Dear colleague,

By the hold time of the melting store beside your sprinting chip I mean the time for which its heated base stays within $\Delta T$ of the melting point $T_m$.

**Problem.** From $t=0$ the chip delivers $P$ = 20 W uniformly through an area $A$ = 1 cm² into the base of an alloy layer of thickness $H$ = 1.5 mm. You allow $\Delta T$ = 10 K. In place of Bi–In–Sn I take a model fusible alloy with assumed parameters, so all results are the model's:

- density of both phases, $\rho$ = 8 g/cm³;
- latent heat, $L$ = 30 J/g;
- conductivity of the melt, $k$ = 0.2 W/(cm K);
- specific heat of the melt, $c$ = 0.2 J/(g K).

The layer starts solid at a sharp melting point $T_m$, its other faces are insulated, and heat moves by conduction alone. Find (a) the hold time for small Stefan number $\mathrm{Ste}=c\Delta T/L$, (b) its first correction, and (c) the hold times at twice and half the power.

**Solution.** (a) The flux is $q=P/A$ = 20 W/cm². Let $x$ be the distance from the base, $s(t)$ the melt depth and $u=T-T_m$. The solid stays at $T_m$ and conducts no heat. In the melt,

$$\rho c\,\partial_t u=k\,\partial_x^2u,\qquad -k\,\partial_xu|_{0}=q,$$

$$u(s,t)=0,\qquad \rho L\,\dot s=-k\,\partial_xu|_{s}.$$

Measuring $u$ in units of $\Delta T$, $x$ in $s_*=k\Delta T/q$ and $t$ in $\rho Ls_*/q$ leaves the factor Ste = 0.0667 on the time derivative in the heat equation. At leading order I drop that term. The profile is then linear and the whole flux reaches the front:

$$u=\frac{q}{k}(s-x),\qquad s=\frac{qt}{\rho L},\qquad u(0,t)=\frac{q^2t}{\rho Lk}.$$

The base reaches $\Delta T$ when $s=s_*$, at

$$t_0=\frac{\rho Lk\,\Delta T}{q^2},\qquad\text{provided } H>s_*.$$

Here $s_*$ = 1 mm, less than $H$. With $\rho L$ = 240 J/cm³,

$$t_0=\frac{(240\ \mathrm{J\,cm^{-3}})(0.2\ \mathrm{W\,cm^{-1}K^{-1}})(10\ \mathrm{K})}{(20\ \mathrm{W\,cm^{-2}})^2}=1.20\ \mathrm{s},$$

since J/W = s.

(b) I insert the leading-order rate $\partial_tu=q^2/(\rho Lk)$ into the heat equation and integrate twice, keeping the base flux and $u(s,t)=0$:

$$u=\frac{q}{k}(s-x)-\frac{cq^2}{2k^2L}(s^2-x^2).$$

To first order, $u(0,t)=\Delta T$ now gives $s=s_*(1+\mathrm{Ste}/2)$ = 1.03 mm, still less than $H$. In the energy balance

$$qt=\rho Ls+\rho c\int_0^s u\,dx,$$

the integral is needed at leading order, where it equals $s_*\Delta T/2$. Each term on the right thus adds $\rho Ls_*\,\mathrm{Ste}/2$, and the hold time becomes

$$t_1=t_0(1+\mathrm{Ste})=1.28\ \mathrm{s}.$$

(c) I return to leading order. At twice the power, $s_*$ = 0.500 mm and the hold time falls to a quarter, 0.300 s. The absorbed energy halves, from 24 J to 12 J.

At half the power, $s_*$ = 2 mm exceeds $H$. The solid is used up at $\rho LH/q$ = 3.60 s, with the base $qH/k$ = 7.50 K above $T_m$. The sensible heat per area stored within your limit is at most $\rho cH\Delta T$, a fraction Ste of the latent heat, so this melting time is the leading-order hold time.

Both cases combine into

$$t_{\rm hold}=\frac{\rho L}{q}\,\min\!\left(H,\frac{k\Delta T}{q}\right).$$

At this order, a thicker layer lengthens your sprint if the power is below $kA\Delta T/H$ = 13.3 W, and leaves it unchanged above that power.

The leading-order hold time is plotted against power on logarithmic axes for your 1.5 mm layer and for layers twice and half as thick, with $A$ = 1 cm² and $\Delta T$ = 10 K held fixed. At low power the whole layer melts, and the hold time is proportional to $H/P$. Each curve bends at $P=kA\Delta T/H$, which is 13.3 W for your layer, and joins the common line $t_0\propto 1/P^2$, on which the base reaches your limit before the solid is used up.

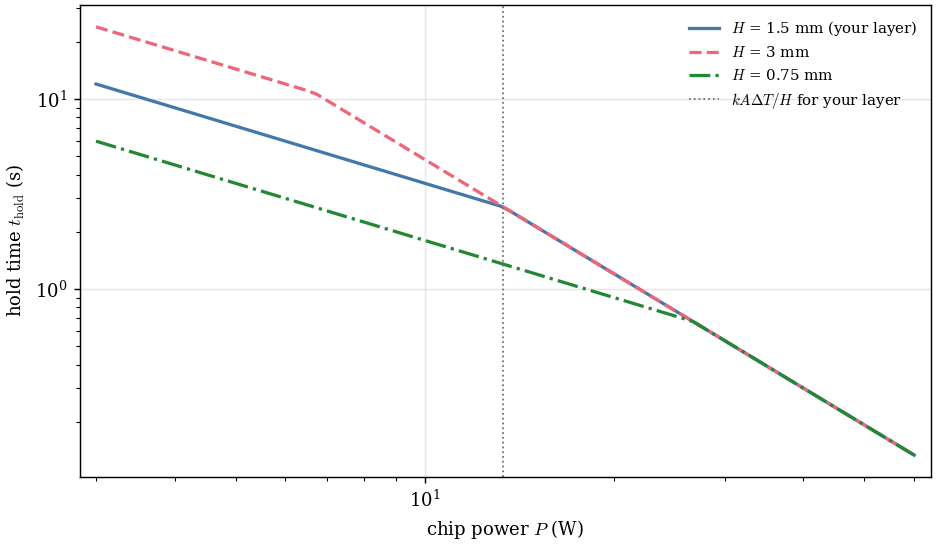

